\section*{Question: how much light does a rough lens surface scatter, compared with a rough mirror?}

I am estimating the flare of a projection lens at a wavelength of 157 nm. One of its CaF$_2$ lens surfaces has Gaussian height errors of 0.6 nm rms. The light arrives from air at normal incidence. I need the total integrated scatter, meaning the fraction of the transmitted beam that leaves the specular direction.

For a mirror I have been given the fraction $1-\exp[-(4\pi\sigma/\lambda)^2]$. Does the same law hold for a lens surface? And which of the two scatters more if both have the same roughness?

\section*{Answer}

The same law holds, with another phase error in the exponent. At equal roughness and wavelength it is smaller for the lens surface than for the mirror if the lens has an index $1<n<3$, and the mirror then scatters the larger fraction:
\begin{equation}
S = 1-e^{-g^2},\qquad
g_{\rm mirror}=\frac{4\pi\sigma}{\lambda},\qquad
g_{\rm lens}=\frac{2\pi(n-1)\sigma}{\lambda}.
\end{equation}
Here $\sigma$ is the rms height error, $\lambda$ the vacuum wavelength and $n$ the refractive index of the lens. The fraction $S$ refers to the power of the beam that leaves the surface: the reflected beam for the mirror, the transmitted beam for the lens. At equal $\sigma$ and $\lambda$, the ratio of the mirror's fraction to the lens's fraction tends to $4/(n-1)^2$ as $\sigma/\lambda\to0$. The derivation follows.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The light is a scalar plane wave with $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$. It travels towards $+z$, at normal incidence on the mean plane $z=0$ of the surface. In a medium of real index $n$ such a wave is $e^{inkz}$. Air has index 1, and the lens has $n>1$.
\item The actual surface is $z=h(x,y)$. Its slopes are small and its lateral scales are long compared with $\lambda$. Each spot is therefore treated as a flat surface, parallel to the mean plane and displaced by $h$. The amplitude coefficients $r$ and $t$, referred to the displaced surface, are the same at every spot.
\item The waves that carry scattered power leave at small angles $\theta$ to the normal, so that $\cos\theta$ is set to 1 in their power.
\item The surface repeats with period $L$ in $x$ and in $y$, and $L$ is finally made infinite. In that limit the heights are distributed over the area as a Gaussian of mean zero and standard deviation $\sigma$,
\begin{equation}
p(h)=\frac{1}{\sigma\sqrt{2\pi}}\,e^{-h^2/(2\sigma^2)} .
\end{equation}
\item The light meets the surface once. All light outside the specular direction counts as scattered, however small its angle.
\end{enumerate}

\subsection*{Step 1: from height to phase}

\textbf{Mirror.} The incident wave $e^{ikz}$ has the phase $kh$ when it reaches the surface at $z=h$. The reflected wave travels towards $-z$ and starts there with this phase and the factor $r$:
\begin{equation}
r\,e^{ikh}\,e^{-ik(z-h)} = r\,e^{-ikz}\,e^{2ikh}.
\end{equation}
The factor $r\,e^{-ikz}$ is the wave from a smooth mirror at $z=0$. The height error thus adds the phase $\varphi=2kh$. The light travels the distance $h$ further on its way in and again on its way out.

\textbf{Lens.} Let the wave pass from index $n_1$ into index $n_2$. It reaches the surface with the phase $n_1kh$ and continues with the wave number $n_2k$:
\begin{equation}
t\,e^{in_1kh}\,e^{in_2k(z-h)} = t\,e^{in_2kz}\,e^{-i(n_2-n_1)kh}.
\end{equation}
The height error adds the phase $\varphi=-(n_2-n_1)kh$. The light travels the distance $h$ in the first medium where a smooth surface would have given it the second, so only the difference of the indices counts. For entry from air, $n_1=1$ and $n_2=n$, this is $\varphi=-(n-1)kh$. For exit into air the sign is reversed and the magnitude is the same.

Both cases have the form
\begin{equation}
\varphi(x,y)=q\,h(x,y),\qquad
|q|_{\rm mirror}=2k,\qquad |q|_{\rm lens}=(n-1)k .
\end{equation}

\subsection*{Step 2: splitting the power into specular and scattered parts}

Continue the outgoing wave to the plane $z=0$ and divide it by the wave from a smooth surface. What remains is $e^{i\varphi(x,y)}$. It has the period $L$ in both directions and can be written as a Fourier series,
\begin{equation}
e^{i\varphi(x,y)}=\sum_{m,l}c_{ml}\,e^{2\pi i(mx+ly)/L},
\end{equation}
\begin{equation}
c_{ml}=\frac{1}{L^2}\int_0^L\!\!\int_0^L e^{i\varphi(x,y)}\,e^{-2\pi i(mx+ly)/L}\,dx\,dy .
\end{equation}
Each term is the cross-section of one plane wave, a diffraction order of the periodic surface. Its transverse wave vector is $2\pi(m,l)/L$, and its total wave number in the outgoing medium of index $n_{\rm out}$ is $n_{\rm out}k$. It therefore leaves at the angle given by
\begin{equation}
\sin\theta_{ml}=\frac{\lambda\sqrt{m^2+l^2}}{n_{\rm out}L}.
\end{equation}
The order $m=l=0$ travels along the normal and is the specular beam. All the others are scattered light.

The power that an order carries through unit area of the plane is proportional to $|c_{ml}|^2\cos\theta_{ml}$. By premise 3 this becomes $|c_{ml}|^2$, with the same constant of proportionality for every order. The exponentials of different orders are orthogonal over the square $L\times L$, so the area average of the squared magnitude of the series is the sum of the $|c_{ml}|^2$. The left-hand side has magnitude 1 everywhere. Hence
\begin{equation}
\sum_{m,l}|c_{ml}|^2=\frac{1}{L^2}\int_0^L\!\!\int_0^L\left|e^{i\varphi}\right|^2dx\,dy=1 .
\end{equation}
The roughness redistributes the power of the outgoing beam among the orders and leaves the sum unchanged. The scattered fraction is what the specular order lacks:
\begin{equation}
S=1-|c_{00}|^2,\qquad
c_{00}=\frac{1}{L^2}\int_0^L\!\!\int_0^L e^{iqh(x,y)}\,dx\,dy .
\end{equation}
The coefficient $c_{00}$ is the area average of the phase factor. It depends on how much of the area has each height, and not on where those heights lie. Within the premises, the lateral scales of the roughness set the angles of the scattered light, while the total $S$ follows from the height distribution.

\subsection*{Step 3: the average over Gaussian heights}

The function $e^{iqh}$ is continuous and bounded. Its area average therefore tends to its average over the limiting height distribution as $L\to\infty$:
\begin{equation}
c_{00}\;\to\;C(q)=\int_{-\infty}^{\infty}p(h)\,e^{iqh}\,dh=\int_{-\infty}^{\infty}p(h)\cos(qh)\,dh .
\end{equation}
The sine part has dropped out because $p$ is even. To find $C$, differentiate with respect to $q$:
\begin{equation}
C'(q)=-\int_{-\infty}^{\infty}h\,p(h)\sin(qh)\,dh .
\end{equation}
The Gaussian obeys $p'(h)=-h\,p(h)/\sigma^2$, so $h\,p(h)=-\sigma^2p'(h)$. Insert this and integrate by parts. The boundary term vanishes because $p\to0$ at both ends:
\begin{equation}
C'(q)=\sigma^2\int_{-\infty}^{\infty}p'(h)\sin(qh)\,dh
=-\sigma^2q\int_{-\infty}^{\infty}p(h)\cos(qh)\,dh=-\sigma^2q\,C(q).
\end{equation}
Since $p$ is normalised, $C(0)=1$. The solution with this initial value is
\begin{equation}
C(q)=e^{-q^2\sigma^2/2}.
\end{equation}
This is the factor by which roughness lowers the specular \emph{amplitude}. The specular power is lowered by its square, $e^{-q^2\sigma^2}$.

\subsection*{Step 4: the total integrated scatter}

Define $g=|q|\sigma$, the rms phase error in radians. Steps 2 and 3 give
\begin{equation}
S=1-e^{-g^2}.
\end{equation}
With $k=2\pi/\lambda$ and the values of $|q|$ from Step 1,
\begin{equation}
g_{\rm mirror}=2k\sigma=\frac{4\pi\sigma}{\lambda},\qquad
g_{\rm lens}=(n-1)k\sigma=\frac{2\pi(n-1)\sigma}{\lambda}.
\end{equation}
This is the stated result. For a lens surface that borders an immersion liquid of index $n_{\rm liq}$ instead of air, the general phase of Step 1 replaces $n-1$ by $|n-n_{\rm liq}|$.

\subsection*{Step 5: what the Gaussian assumption contributes}

Let $p(h)$ for the moment be any height distribution with mean zero and standard deviation $\sigma$. Write $|c_{00}|^2$ as the product of $c_{00}$ and its complex conjugate, with separate integration variables $h$ and $h'$. The product is real, so the cosine part remains:
\begin{equation}
S=\int\!\!\int p(h)\,p(h')\left[1-\cos q(h-h')\right]dh\,dh' .
\end{equation}
Now use $1-\cos x\le x^2/2$. The average of $(h-h')^2$ over two independent heights is $2\sigma^2$, and therefore
\begin{equation}
S\le\frac{q^2}{2}\,2\sigma^2=g^2 .
\end{equation}
The value $g^2$ is thus an upper bound for every height distribution of standard deviation $\sigma$. The Gaussian law approaches it for small $g$:
\begin{equation}
1-e^{-g^2}=g^2-\frac{g^4}{2}+\dots
\end{equation}
Compare a sinusoidal surface $h=\sqrt2\,\sigma\sin(2\pi x/L)$, which also has the rms height $\sigma$. Its average phase factor is the Bessel function $J_0(\sqrt2\,g)$, so that
\begin{equation}
S_{\rm sine}=1-J_0^2(\sqrt2\,g)=g^2-\frac{3g^4}{8}+\dots
\end{equation}
The two surfaces agree in the term $g^2$ and differ from the term $g^4$ on.

\subsection*{Step 6: mirror against lens}

Take a mirror and a lens surface with the same $\sigma$ at the same $\lambda$. The ratio of their exponents is
\begin{equation}
\frac{g_{\rm mirror}^2}{g_{\rm lens}^2}=\left(\frac{2}{n-1}\right)^2=\frac{4}{(n-1)^2}.
\end{equation}
To pass from the exponents to the scattered fractions, define
\begin{equation}
f(y)=\frac{1-e^{-y}}{y}=\int_0^1e^{-ys}\,ds .
\end{equation}
The integral shows that $f(y)$ tends to 1 as $y\to0$ and falls as $y$ grows. Since $S=g^2f(g^2)$,
\begin{equation}
\frac{S_{\rm mirror}}{S_{\rm lens}}=\frac{4}{(n-1)^2}\;\frac{f(g_{\rm mirror}^2)}{f(g_{\rm lens}^2)}
\;\longrightarrow\;\frac{4}{(n-1)^2}\qquad(\sigma/\lambda\to0).
\end{equation}
For $1<n<3$ the mirror has the larger $g$, so the quotient of the two $f$ is below 1. The ratio then lies below $4/(n-1)^2$ for every $\sigma>0$ and reaches this value in the limit.

The factor has a direct reading. A height error $h$ changes the optical path by $2h$ at the mirror and by $(n-1)h$ in magnitude at the lens. For small phase errors the scattered power grows as the square of the path error.

The same comparison can be turned into a tolerance. Because $S$ increases with $g$, the two surfaces scatter equal fractions exactly when their $g$ are equal, which requires
\begin{equation}
\sigma_{\rm mirror}=\frac{n-1}{2}\,\sigma_{\rm lens}.
\end{equation}
This condition needs no expansion in small $g$.

\subsection*{Step 7: numbers for your surface}

The wavelength is $\lambda=157$ nm and the roughness is $\sigma=0.6$ nm. For the index I use an assumed value, $n=1.56$. The numbers below therefore belong to a model lens surface with this index and are not measured properties of CaF$_2$.

The rms phase error of the transmitted wave is
\begin{equation}
g_{\rm lens}=\frac{2\pi(1.56-1)\times 0.6\ {\rm nm}}{157\ {\rm nm}}=0.0134\ {\rm rad},
\end{equation}
and the total integrated scatter is
\begin{equation}
S_{\rm lens}=1-e^{-g_{\rm lens}^2}=0.0181\,\% .
\end{equation}
A mirror with the same roughness at the same wavelength has $g_{\rm mirror}=0.0480$ rad and scatters
\begin{equation}
S_{\rm mirror}=1-e^{-g_{\rm mirror}^2}=0.230\,\%
\end{equation}
of its reflected beam. The ratio of the two fractions is 12.74, against the small-roughness limit $4/(n-1)^2=12.76$. To scatter no larger a fraction than the model lens surface, the mirror would need an rms roughness of at most 0.168 nm.

The mirror's curve lies above that of the lens surface over the whole plotted range of roughness. The curves give the scattered fraction $S$ against $\sigma$ at $\lambda=157$ nm, with $n=1.56$ for the lens, and the vertical line marks your $\sigma=0.6$ nm. On these logarithmic axes they run parallel at small $\sigma$, where their ratio is nearly constant, and draw together at large $\sigma$, where the mirror's fraction levels off.

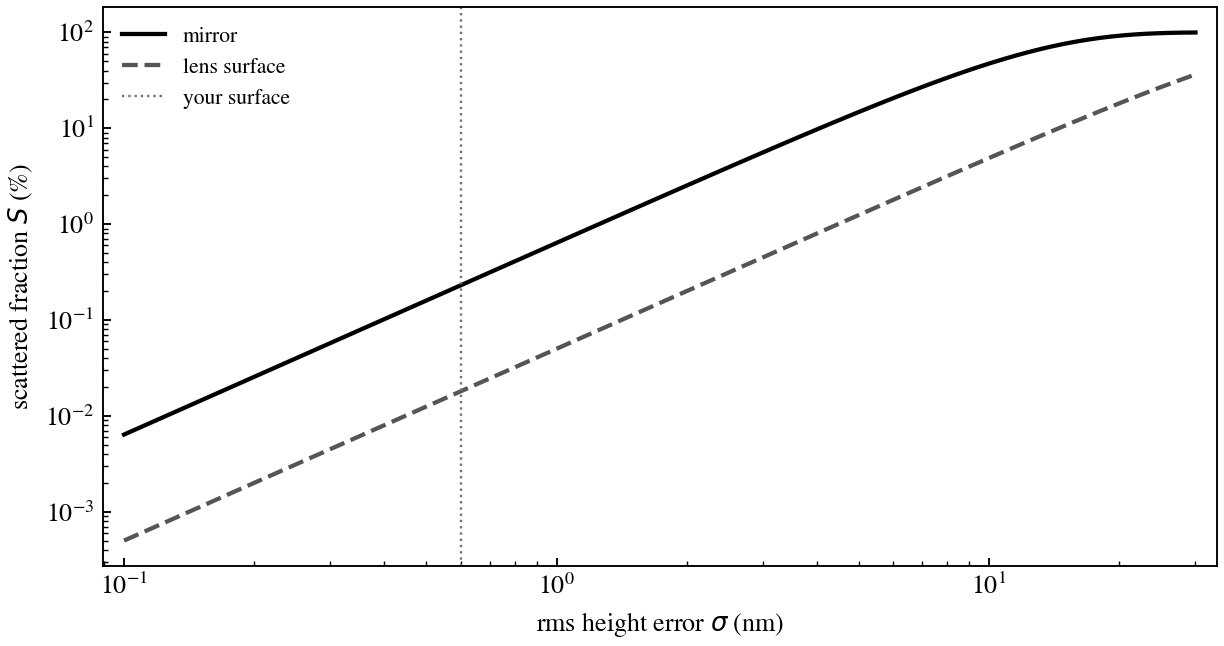

